# Silicate protection factor against steam

## Statement

Let the silica-poor phase A = La₂SiO₅ coexist with the silicate AS = La₂Si₂O₇. The two are linked by

$$\mathrm{La_2SiO_5+SiO_2=La_2Si_2O_7},\tag{1}$$

with standard reaction Gibbs energy $\Delta G=\Delta H-T\Delta S<0$ per mole of SiO₂. The pair fixes the silica activity at

$$a=\exp(\Delta G/RT)<1.\tag{2}$$

Steam carries silicon into the gas through reactions of the form

$$s\,\mathrm{SiO_2}+m\,\mathrm{H_2O(g)}=\mathrm{Si}_s\mathrm{O}_{2s+m}\mathrm{H}_{2m}\mathrm{(g)}.\tag{3}$$

At equal temperature and steam pressure $p_w$, the pressure of such a species over the pair is $a^s$ times its pressure over pure silica. The monomers ($s=1$) considered here are SiO(OH)₂ ($m=1$) and Si(OH)₄ ($m=2$). Each of their pressures, and hence the sum $p_{\rm Si}$, is divided by the **protection factor**

$$P=\frac{p_{\rm Si}(\text{pure silica})}{p_{\rm Si}(\text{pair})}=\frac1a=\exp(-\Delta G/RT).\tag{4}$$

The pressure of a dimer such as Si₂O(OH)₆ ($s=2$, $m=3$) is divided by $P^2$.

**Premises.**

- Both solids are present and in equilibrium with an ideal gas in which $p_w$ is imposed. The standard pressure is $p^\circ$ = 100 kPa.
- The solids are pure and stoichiometric unless stated otherwise, and their chemical potentials do not depend on pressure.
- Lanthanum stays in these two solids.
- One form of pure silica serves as the reference in reactions (1) and (3) and in the comparison (4).
- Reaction enthalpies and entropies do not depend on temperature.

## Proof

Write X for the gas species of reaction (3). The pair produces it by $s\,\mathrm{AS}+m\,\mathrm{H_2O}=s\,\mathrm{A}+\mathrm{X}$. At equilibrium the Gibbs energy is stationary with respect to the extent of this reaction, so

$$\mu_{\rm X}-m\mu_w=s(\mu_{\rm AS}-\mu_{\rm A}).$$

By reaction (3), the left side is $s$ times the chemical potential of the component SiO₂. Therefore $\mu_{\rm SiO_2}=\mu_{\rm AS}-\mu_{\rm A}$. Insert $\mu_i=\mu_i^\circ+RT\ln a_i$ and $\Delta G=\mu^\circ_{\rm AS}-\mu^\circ_{\rm A}-\mu^\circ_{\rm SiO_2}$ to obtain

$$a=z\exp(\Delta G/RT),\qquad z=a_{\rm AS}/a_{\rm A}.\tag{5}$$

Pure solids have $z=1$, which gives Eq. (2). Precipitating free silica would cost $-RT\ln a>0$ per mole, so none forms.

The law of mass action for reaction (3), with equilibrium constant $K$, reads

$$p_{\rm X}/p^\circ=K\,a^s\,(p_w/p^\circ)^m.$$

Pure silica has $a=1$ and the same $K$, so the ratio of the two pressures is $a^s$. This proves Eq. (4) and the dimer rule.

Label the monomers by $m$, with reaction enthalpies $\Delta H_m$ and entropies $\Delta S_m$. Their total pressure is

$$p_{\rm Si}=a\,p^\circ\sum_{m=1}^{2}K_m\left(\frac{p_w}{p^\circ}\right)^m,\qquad K_m=\exp\left(\frac{\Delta S_m}{R}-\frac{\Delta H_m}{RT}\right).\tag{6}$$

Let $f_m$ be the share of monomer $m$ in this sum; it does not depend on $a$. Define the averages $\bar m=\sum f_m m$ and $\bar H=\sum f_m\Delta H_m$. Differentiating Eqs. (5) and (6) at fixed $\Delta S$, with $P=1/a$, gives the response laws

$$d\ln P=\frac{\Delta H}{RT^2}\,dT-\frac{d(\Delta H)}{RT}-d\ln z,\tag{7}$$

$$d\ln p_{\rm Si}=\frac{\bar H-\Delta H}{RT^2}\,dT+\frac{d(\Delta H)}{RT}+\bar m\,d\ln p_w+d\ln z.\tag{8}$$

## Question

A model system has the stoichiometry of reaction (1) and the assumed round parameters below. All numerical results belong to this model and are not measured properties of lanthanum silicates.

| Reaction | Assumed enthalpy (kJ/mol) | Assumed entropy (J/(mol K)) |
|---|---|---|
| Silicate formation, (1) | −50 | −5 |
| SiO(OH)₂ formation, (3) | 300 | 60 |
| Si(OH)₄ formation, (3) | 60 | −70 |

The base state has $T$ = 1500 K, $p_w$ = 50 kPa and equal molar amounts of the two solids. There $\Delta G$ = −42.5 kJ/mol, $a$ = 0.0331 and $P$ = 30.2. The shares are $f_1$ = 0.0514 and $f_2$ = 0.949, so $\bar m$ = 1.95 and $\bar H$ = 72.3 kJ/mol.

How do $P$ and $p_{\rm Si}$ respond to each of the following changes, made one at a time?

- **(a)** La₂Si₂O₇ is stabilised, lowering $\Delta H$ by $\delta$ = 10 kJ/mol at fixed $\Delta S$.
- **(b)** The temperature rises to $T'$ = 1600 K.
- **(c)** The steam pressure doubles.
- **(d)** The mole fraction of La₂Si₂O₇ in the two-phase mixture falls from 1/2 to 1/10.
- **(e)** A solute lowers the activity of La₂Si₂O₇ to 0.8, while La₂SiO₅ stays pure.
- **(f)** The reference silica is replaced by a form whose molar Gibbs energy is higher by $g$ = 3 kJ/mol.

## Predictions by reasoning

Primes denote values after a change.

**(a) Stronger binding.** Silica is held more firmly, so $P$ rises and $p_{\rm Si}$ falls by the same factor, $\exp(\delta/RT)$. A doubling of $P$ takes $RT\ln2$ = 8.64 kJ/mol. Since $\delta$ lies between $RT\ln2$ and $RT\ln3$, the factor lies between 2 and 3.

**(b) Heating.** Reaction (1) is exothermic, so heating raises the silica activity and lowers $P$. By Eq. (7) this sign is set by $\Delta H$. With $\tau=(1/T-1/T')/R$, integration gives $\ln(P'/P)=\Delta H\,\tau$ = −0.251.

Releasing a monomer from the pair costs $\Delta H_m-\Delta H$, which is positive and exceeds the cost over pure silica. Thus $p_{\rm Si}$ rises, and by a larger factor than over pure silica:

$$p'_{\rm Si}/p_{\rm Si}=\sum_m f_m\exp[(\Delta H_m-\Delta H)\tau].$$

Holding the shares at their base values in Eq. (8) gives the estimate $\exp[(\bar H-\Delta H)\tau]$ = 1.85. The exponential is convex, so by Jensen's inequality this is a lower bound.

**(c) More steam.** Water does not enter reaction (1), so $P$ is unchanged. The SiO(OH)₂ pressure doubles and the Si(OH)₄ pressure quadruples. Their sum grows by $2f_1+4f_2$, which is close to 4 because Si(OH)₄ dominates.

**(d) Less disilicate.** Amounts do not enter the chemical potentials of pure phases, so neither $P$ nor $p_{\rm Si}$ changes. Each mole of La₂Si₂O₇ can release one mole of SiO₂. The reserve that can be lost at this constant pressure therefore shrinks to one fifth.

**(e) Dilution of the disilicate.** Lowering $a_{\rm AS}$ drives reaction (1) to the right and lowers the silica activity. By Eq. (5), $p_{\rm Si}$ is multiplied by $z$ and $P$ by $1/z$. Lowering the activities of both solids by a common factor would leave $z$, and hence both quantities, unchanged.

**(f) Another reference.** Silica is a reactant in both (1) and (3), so for each monomer both standard reaction Gibbs energies fall by $g$. Then $a$ is divided by $\exp(g/RT)$ and each $K_m$ is multiplied by it. The factor $P$ rises, but the products $aK_m$ in Eq. (6), and with them $p_{\rm Si}$, stay the same.

## Calculation

Evaluating Eqs. (5) and (6) afresh for each state gives:

| State | $P$ | $P'/P$ | $p_{\rm Si}$ (Pa) | $p'_{\rm Si}/p_{\rm Si}$ |
|---|---|---|---|---|
| Base | 30.2 | 1 | 0.00157 | 1 |
| (a) Stronger binding | 67.3 | 2.23 | 7.03 × 10⁻⁴ | 0.449 |
| (b) Heating | 23.5 | 0.778 | 0.00305 | 1.94 |
| (c) Doubled steam | 30.2 | 1 | 0.00611 | 3.90 |
| (d) Less disilicate | 30.2 | 1 | 0.00157 | 1 |
| (e) Diluted disilicate | 37.7 | 1.25 | 0.00125 | 0.800 |
| (f) Other reference | 38.4 | 1.27 | 0.00157 | 1 |

Every sign agrees with its prediction, and the pressure ratio in (b) lies above its lower bound. Rows (c) and (f) show that $P$ and $p_{\rm Si}$ can each change while the other stays fixed.

In (a) the suppression of a dimer, $P^2$, grows by a factor of 4.97. In (b) the monomer pressure over pure silica rises by a factor of 1.51, and the loss of protection contributes the remaining factor of 1.28.

To restore the base pressure at $T'$, the enthalpy $\Delta H$ must be lowered by

$$\delta^*=RT'\ln(p'_{\rm Si}/p_{\rm Si}),$$

with the pressure ratio of row (b). This gives $\delta^*$ = 8.84 kJ/mol. Because $\delta^*<\delta$, changes (a) and (b) made together leave the monomer pressure below its base value, at 0.916 times that value.

The temperature is varied in the plot, at fixed $p_w$ = 50 kPa, to compare $p_{\rm Si}$ over pure silica, over the pair, and over the pair stabilised by $\delta$ = 10 kJ/mol. On the logarithmic axis, the gap between pure silica and either pair measures that pair's protection factor, and it narrows on heating while all three pressures rise. The stabilised pair reaches the base pressure only a little above $T'$ = 1600 K.

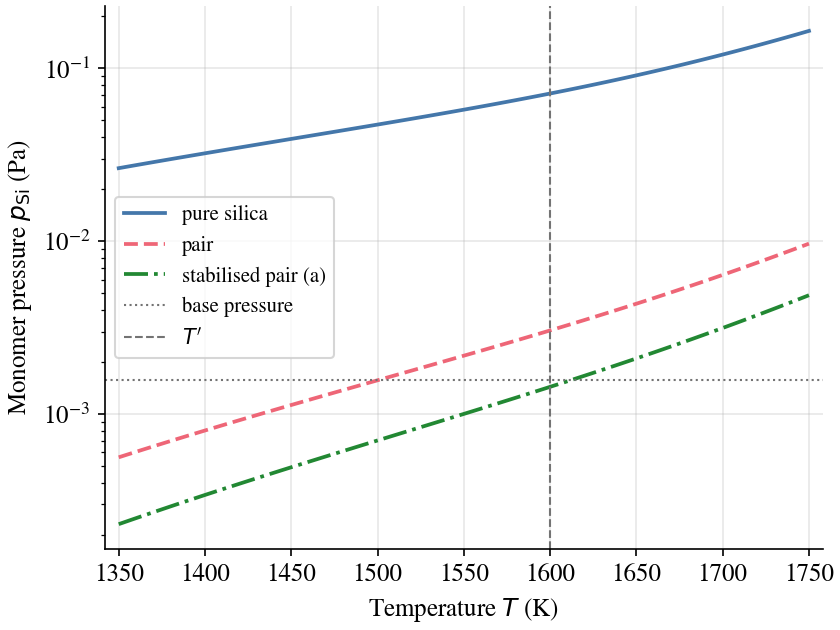

